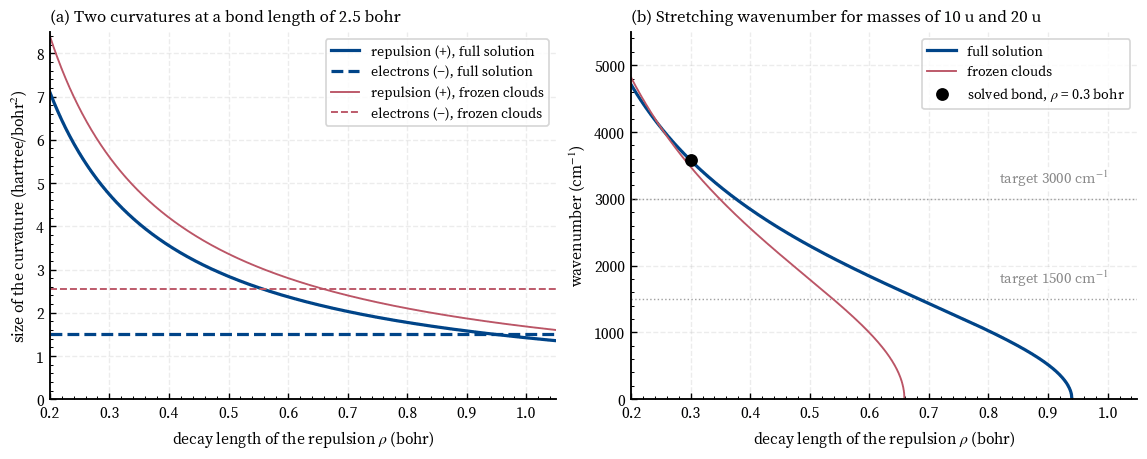

**Claim.** For a bond held at fixed length, one solved stretching wavenumber and one crossing of curves fix the repulsion needed for any other wavenumber.

**Derivation.** Two atoms in a one-dimensional model with round parameters, not a real molecule, sit at separation $d=2.5$ bohr. Their energy is $E(d)+Pe^{-d/\rho}$: an electronic part plus a repulsion of decay length $\rho$. Let $g=E'(d)$ and $c=-E''(d)$, both positive here. For each $\rho$, choose $P$ so that the net force vanishes:

$$\frac{P}{\rho}e^{-d/\rho}=g .$$

The repulsion then has curvature $g/\rho$, and the force constant is

$$k=\frac g\rho-c=g\left(\frac1\rho-\frac1\ell\right),\qquad \ell=\frac gc .$$

The harmonic wavenumber obeys $\tilde\nu^2\propto k$ at fixed masses. Dividing by the same relation for a solved bond $(\rho_s,\tilde\nu_s)$ removes $g$ and the masses:

$$\boxed{\frac1\rho=\frac1\ell+\left(\frac{\tilde\nu}{\tilde\nu_s}\right)^2\left(\frac1{\rho_s}-\frac1\ell\right)}$$

**Test.** At $\rho=\ell$ the two curvatures are equal, so read $\ell$ where the solid and dashed blue lines cross in (a). Take the black dot in (b) as the solved bond: $\rho_s=0.3$ bohr, $\tilde\nu_s\approx3600$ cm⁻¹. For a target of 1500 cm⁻¹ the squared ratio is about 0.17, and the formula gives $\rho\approx0.69$ bohr. Follow the lower dotted line to the blue curve: it meets it there. For 3000 cm⁻¹ the formula gives 0.38 bohr, which the upper dotted line confirms.

**Choice.** Take $\rho$ from the blue curve, especially for a soft bond. The red curve, from frozen Gaussian clouds found by treating each atom's well as harmonic, would set $\rho\approx0.54$ bohr for 1500 cm⁻¹. Go straight up from that point to the blue curve to find what the bond would actually do: about 2100 cm⁻¹. The same step from the 3000 cm⁻¹ line misses by far less. As $\rho$ approaches $\ell$, $k$ becomes a small difference of large terms, and an error in $\ell$ takes over.